Closure sum rules and moments of a Franck–Condon distribution

Premises and notation

A diatomic molecule of reduced mass μ has a lower electronic state, marked ″, and an upper one, marked ′. We adopt the Born–Oppenheimer approximation and leave out rotation. The coordinate x is the bond length minus its equilibrium value in the lower state, and the model lets it run over the whole real line. With both potentials measured from one energy zero, the vibrational Hamiltonians are

H″ = T + V″(x),  H′ = T + V′(x),  T = −(ħ²/2μ) d²/dx².

The molecule starts in one bound level v″, with a real normalised wavefunction ψ and energy E″. We write ⟨A⟩ for the expectation value ⟨ψ|A|ψ⟩. The potentials are smooth, and ψ decays fast enough that the integrals below converge and their boundary terms vanish.

The upper curve rises without limit as x → −∞ and tends to a dissociation limit V′∞ as x → +∞. It has bound levels |v′⟩ below that limit and one continuum state |E⟩ for each energy above it, with ⟨E₁|E₂⟩ = δ(E₁ − E₂). For a curve that rises without limit on both sides, the integrals over E are dropped. The Franck–Condon factors and the Franck–Condon density are

q(v′,v″) = |⟨v′|ψ⟩|²,  ρ(E) = |⟨E|ψ⟩|².

The transition energy ε is the energy of the final state minus E″. We take the electronic transition dipole to be independent of x (the Condon approximation). By the golden rule for electric dipole absorption, the cross section integrated over photon energy is then proportional to εq for a band and to ερ dE for a slice of continuum, with the same constant.

Problem 1. The total weight

Show that q and ρ together form a probability distribution.

Solution. The eigenstates of the self-adjoint operator H′ are complete, which is expressed by the closure relation

Σ |v′⟩⟨v′| + ∫ |E⟩⟨E| dE = 1.

The sum runs over all bound levels, and the integral runs from V′∞ upward.

Predict before reading on: what does each side become between ⟨ψ| and |ψ⟩?

The right side becomes ⟨ψ|ψ⟩ = 1, and each projector on the left becomes a squared overlap:

Σ q(v′,v″) + ∫ ρ(E) dE = 1.  (1)

No term is negative, so this is a probability distribution. Call the sum P_b, the weight of the bands, and the integral P_c, the weight of the continuum. Since P_c = 1 − P_b, the continuum weight can be found without a continuum wavefunction. For any function f of the transition energy, define the average

Av[f] = Σ q f(ε) + ∫ ρ f(ε) dE.

Problem 2. The mean transition energy

Express ε_m = Av[ε] through ψ and the two potentials.

Solution. Let K = H′ − E″. Every upper eigenstate is an eigenstate of K with eigenvalue ε, so inserting the closure relation gives ⟨ψ|K|ψ⟩ = Av[ε].

Predict: K contains the kinetic energy. Does a derivative of ψ survive in Kψ?

None survives, because both Hamiltonians contain the same T. With the difference potential U = V′ − V″ we have H′ = H″ + U. Since (H″ − E″)ψ = 0,

Kψ = Uψ.  (2)

Multiplying by ψ and integrating gives the first moment:

ε_m = ⟨U⟩ = ⟨v″|V′ − V″|v″⟩.  (3)

The mean is the gap between the curves, averaged over the initial probability density ψ². If U is linear in x and ⟨x⟩ = 0, it equals the vertical gap U(0).

Problem 3. The variance

Find σ² = Av[(ε − ε_m)²].

Solution. In the expansion of Kψ in upper eigenstates, each coefficient of ψ is multiplied by its own ε. By closure, the squared norm of Kψ is therefore Av[ε²].

Predict: how can equation (2) give this norm without K being applied twice?

The functions Kψ and Uψ are equal, so their norms are equal, and Av[ε²] = ⟨U²⟩. Subtracting the square of the mean gives

σ² = ⟨(V′ − V″)²⟩ − ⟨V′ − V″⟩².  (4)

Adding a constant to V′ shifts the mean by that constant and leaves σ unchanged. For a linear U, the width σ is the magnitude of the slope of U times the standard deviation of x in the initial level.

Problem 4. The third moment

Decide whether the pattern continues: is m₃ = Av[(ε − ε_m)³] equal to ⟨u³⟩, where u = U − ε_m?

Solution. Equation (2) gives (K − ε_m)ψ = uψ. Of the three factors K − ε_m, let one act to the left and one to the right. The remaining factor is H″ − E″ + u, so

m₃ = ⟨u³⟩ + ⟨uψ|H″ − E″|uψ⟩.

Predict: does H″ − E″ annihilate uψ as it annihilates ψ?

The product rule leaves the terms in which u is differentiated:

(H″ − E″)(uψ) = −(ħ²/2μ)[ψ d²u/dx² + 2 (du/dx)(dψ/dx)].

Multiplied by uψ, the bracket becomes u d/dx(ψ² du/dx). One integration by parts, with du/dx = dU/dx, gives

m₃ = ⟨u³⟩ + (ħ²/2μ)⟨(dU/dx)²⟩.  (5)

The added term is positive unless U is constant. The Franck–Condon distribution thus shares its mean and variance with the distribution of U(x) weighted by ψ², but for a non-constant U its third moment is larger.

Problem 5. Displaced oscillators of equal frequency

Take V″ = ½μω²x² and V′ = Tₑ + ½μω²(x − x₀)², where Tₑ is the energy of the upper minimum and x₀ > 0. Define the Huang–Rhys factor S = μωx₀²/(2ħ). Find the mean and variance of v′ for any v″, and check them against the individual factors for v″ = 0.

Solution. The quadratic terms cancel in the difference:

U = Tₑ + Sħω − μω²x₀x.

Parity gives ⟨x⟩ = 0, and the virial theorem gives ⟨x²⟩ = (2v″ + 1)ħ/(2μω).

Predict: does raising v″ shift the distribution of transition energies, widen it, or both?

It widens the distribution and leaves its mean in place, for equations (3) and (4) give

ε_m = Tₑ + Sħω,
σ² = μ²ω⁴x₀²⟨x²⟩ = S(2v″ + 1)(ħω)².

The zero-point energies cancel in each transition energy, so ε = Tₑ + (v′ − v″)ħω. Solving this for v′ converts the two moments into

Av[v′] = v″ + S,  Av[(v′ − v″ − S)²] = S(2v″ + 1).  (6)

Parity also makes ⟨u³⟩ vanish, and equation (5) leaves m₃ = S(ħω)³ for every v″.

For the check, note that the lowering operators of the two oscillators obey â′ = â″ − √S. The lower ground state therefore satisfies â′ψ = −√S ψ. Projecting on ⟨v′| and squaring gives (v′ + 1) q(v′ + 1,0) = S q(v′,0). Equation (1) fixes the starting value of this recursion, with the result

q(v′,0) = exp(−S) S^v′ / v′!.

This is a Poisson distribution, whose mean and variance both equal S, in agreement with (6).

Problem 6. What two moments say about the continuum

The continuum begins at the transition energy ε_D = V′∞ − E″. Suppose that this threshold lies above the mean, so that η = ε_D − ε_m > 0. Find an upper bound on P_c from σ and η.

Solution. For any t ≥ 0, the average of (ε − ε_m + t)² is σ² + t², because the cross term averages to zero. Throughout the continuum this square is at least (η + t)², and the contribution of the bands is not negative. Hence

P_c ≤ (σ² + t²)/(η + t)².

Predict: is t = 0 the best choice?

It is not. The derivative of the right side is 2(tη − σ²)/(η + t)³, so the minimum lies at t = σ²/η. Substitution gives Cantelli's inequality,

P_c ≤ σ²/(σ² + η²).  (7)

Problem 7. Moments for a model of the I₂ B–X absorption

Take two iodine atoms of mass 126.9 amu each, so that μ is half that mass. Represent the lower state X and the upper state B by Morse curves:

V″ = V″∞ + D″[exp(−2ax) − 2 exp(−ax)],
V′ = V′∞ + D′[exp(−2a(x − x₀)) − 2 exp(−a(x − x₀))].

Numerical energies are quoted as wavenumbers, that is, divided by hc. Assume well depths D″ = 12500 cm⁻¹ and D′ = 3500 cm⁻¹, a common range parameter a = 1.8 Å⁻¹, and a separation of the dissociation limits Δ = V′∞ − V″∞ = 7500 cm⁻¹. Assume also that the two repulsive terms are equal, D′ exp(2ax₀) = D″, which fixes x₀ = 0.354 Å. Every number that follows rests on these assumed parameters and belongs to the model, not to real iodine.

For absorption from v″ = 0, find the mean, width and skewness of the Franck–Condon distribution, and bound P_c.

Solution. Introduce

Eₐ = ħ²a²/(2μ),  λ″ = √(D″/Eₐ),  λ′ = √(D′/Eₐ),  z = 2λ″ exp(−ax).

Their values are Eₐ = 0.8608 cm⁻¹, λ″ = 120.50 and λ′ = 63.76. In this variable T = −Eₐ(z d/dz)², and the curves become

V″ = V″∞ + Eₐ(z²/4 − λ″z),  V′ = V′∞ + Eₐ(z²/4 − λ′z).

Predict: which power of z is left in the difference potential?

The z² terms cancel. With g = λ″ − λ′,

U = Δ + Eₐgz.

Put b = λ″ − ½. Substitution into H″ψ = E″ψ shows that the nodeless function

ψ = √(a/Γ(2b)) z^b exp(−z/2)

is the ground state, with E″ = V″∞ − Eₐb². Here Γ is the gamma function. Since |dx| = dz/(az), the probability in an interval dz is z^(2b − 1) exp(−z) dz/Γ(2b). Its moments are ⟨zⁿ⟩ = Γ(2b + n)/Γ(2b), so z has mean 2b, variance 2b and third central moment 4b. Equations (3) and (4) and the definition of the threshold now give

ε_m = Δ + 2bgEₐ = 19222 cm⁻¹,
σ = gEₐ√(2b) = 757 cm⁻¹,
ε_D = Δ + b²Eₐ = 19896 cm⁻¹.

The vertical gap belongs to z = 2λ″ = 2b + 1, so it exceeds the mean by gEₐ = 48.8 cm⁻¹.

For equation (5) we need dU/dx = −aEₐgz and ⟨z²⟩ = 2b(2b + 1). Then

m₃ = Eₐ³[4bg³ + 2b(2b + 1)g²],

and the skewness is m₃/σ³ = 0.403.

The threshold lies η = 674 cm⁻¹ above the mean, which is less than one standard deviation. Inequality (7) gives P_c ≤ 0.558.

Problem 8. The split between bands and continuum

Find P_b and P_c for this model from the following standard results. The eigenfunctions of the upper Morse curve are C z^(−1/2) W(λ′,s;z), where W is the Whittaker function that decays at large z. Their energies are V′∞ − Eₐs². Bound levels have

s = λ′ − v′ − ½ > 0,  C² = 2as/[v′! Γ(2λ′ − v′)].

Continuum states have s = ik with k > 0. When they are normalised to δ(k₁ − k₂),

C² = ak sinh(2πk) |Γ(½ − λ′ + ik)|²/π².

For |Re s| < b, the integral over z from 0 to ∞ is

∫ z^(b − 3/2) exp(−z/2) W(λ′,s;z) dz = Γ(b + s)Γ(b − s)/Γ(b − λ′ + ½).

Solution. The condition on s holds for every upper state, because λ′ < λ″. With |dx| = dz/(az) and b − λ′ + ½ = g, the overlap of an upper state with ψ is

C Γ(b + s)Γ(b − s)/[Γ(g) √(aΓ(2b))].

Squaring it for a bound level gives

q(v′,0) = 2s [Γ(b + s)Γ(b − s)]²/[v′! Γ(2λ′ − v′) Γ(2b) Γ(g)²],  (8)

at the transition energy ε = ε_D − Eₐs². The condition s > 0 admits v′ = 0 to 63. Some of these bands are:

v′ = 10:  ε = 17454 cm⁻¹,  q = 0.00154
v′ = 20:  ε = 18285 cm⁻¹,  q = 0.0207
v′ = 30:  ε = 18944 cm⁻¹,  q = 0.0302
v′ = 40:  ε = 19431 cm⁻¹,  q = 0.0192
v′ = 50:  ε = 19745 cm⁻¹,  q = 0.00847
v′ = 60:  ε = 19887 cm⁻¹,  q = 0.00178

Predict: will the sum over all bound levels reach 1, and how low does inequality (7) allow it to be?

The inequality requires P_b ≥ 0.442. Adding all the factors (8) gives P_b = 0.8183, and closure assigns the remainder to the continuum:

P_c = 1 − P_b = 0.1817.

For an independent check, square the overlap for s = ik. Writing ρ dE = w(k) dk, we find

w(k) = k sinh(2πk) |Γ(½ − λ′ + ik)|² |Γ(b + ik)|⁴/[π² Γ(2b) Γ(g)²],  (9)

at the transition energy ε = ε_D + Eₐk². Numerical integration of (9) from k = 0 to 100 gives 0.1817, in agreement with closure.

The Franck–Condon weight per unit energy for v″ = 0 is plotted against ε, with each factor (8) divided by the local level spacing 2Eₐs and the continuum density ρ = w/(2Eₐk) sampled from (9). Bands and continuum join smoothly at the threshold ε_D = 19896 cm⁻¹ and form a single profile. Compared with a Gaussian of the same mean and width, this profile peaks at lower energy and has a longer tail on the high-energy side, in keeping with its skewness of 0.403.

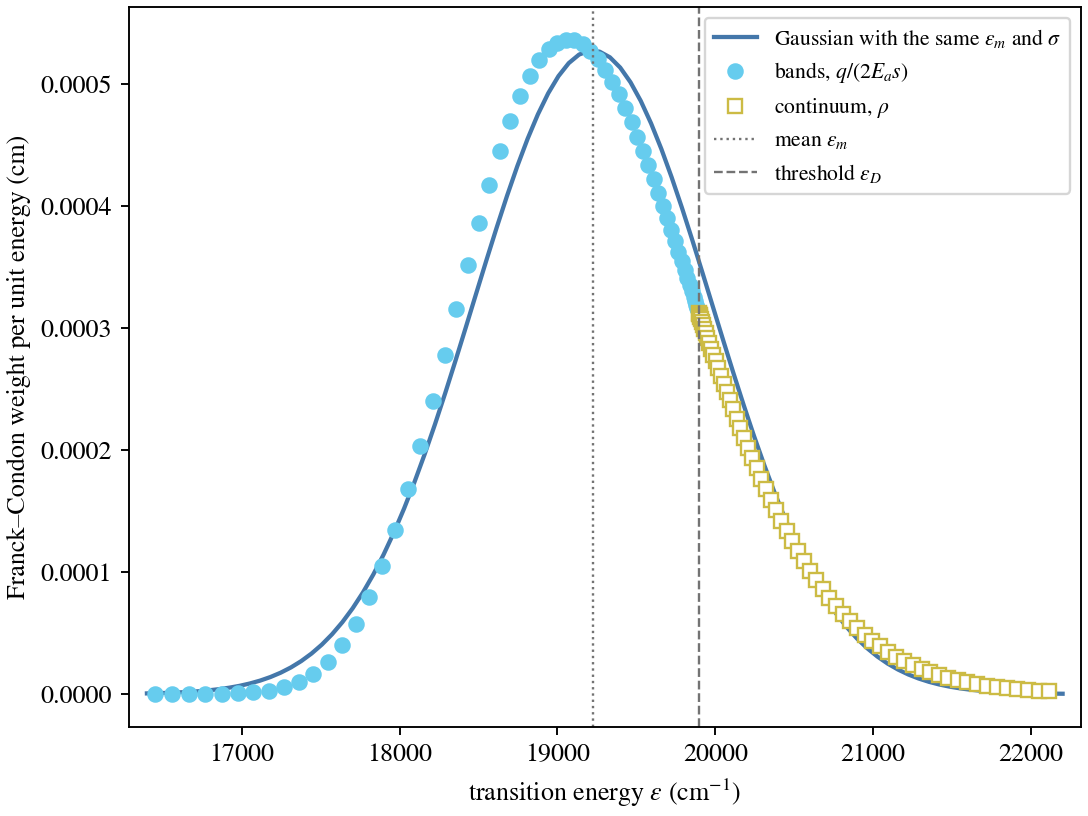

Problem 9. The continuum's position, width and share of the absorption

Use the bands and the sum rules to find the mean ε_c and standard deviation σ_c of the continuum part of the distribution. Then divide the integrated absorption cross section between bands and continuum.

Solution. Form two sums over the bound levels with the factors (8):

A₁ = Σ q (ε − ε_m) = -211.0 cm⁻¹,
A₂ = Σ q (ε − ε_m)² = 2.942 × 10⁵ cm⁻².

Predict: what must the continuum contribute to each of these two moments?

The complete first moment about ε_m is zero, and the complete second moment is σ². The continuum supplies the differences:

P_c(ε_c − ε_m) = −A₁,
P_c[σ_c² + (ε_c − ε_m)²] = σ² − A₂.

Solving gives ε_c = 20383 cm⁻¹ and σ_c = 429 cm⁻¹. Direct integration with the density (9) gives the same values, 20383 cm⁻¹ and 429 cm⁻¹. The continuum holds 18.2% of the Franck–Condon weight and supplies a larger share of the variance, 1 − A₂/σ² = 48.6%.

Predict: is its share of the integrated absorption larger or smaller than P_c?

Absorption weights each contribution by ε. The total is therefore proportional to Av[ε] = ε_m, and the continuum part to P_c ε_c. The continuum's share is

f_c = P_c ε_c/ε_m = P_c − A₁/ε_m.

It is larger than P_c, because ε_c > ε_D > ε_m. In this model of the I₂ B–X transition from v″ = 0, the bands below 19896 cm⁻¹ carry 80.7% of the integrated absorption, and the continuum above that threshold carries 19.3%.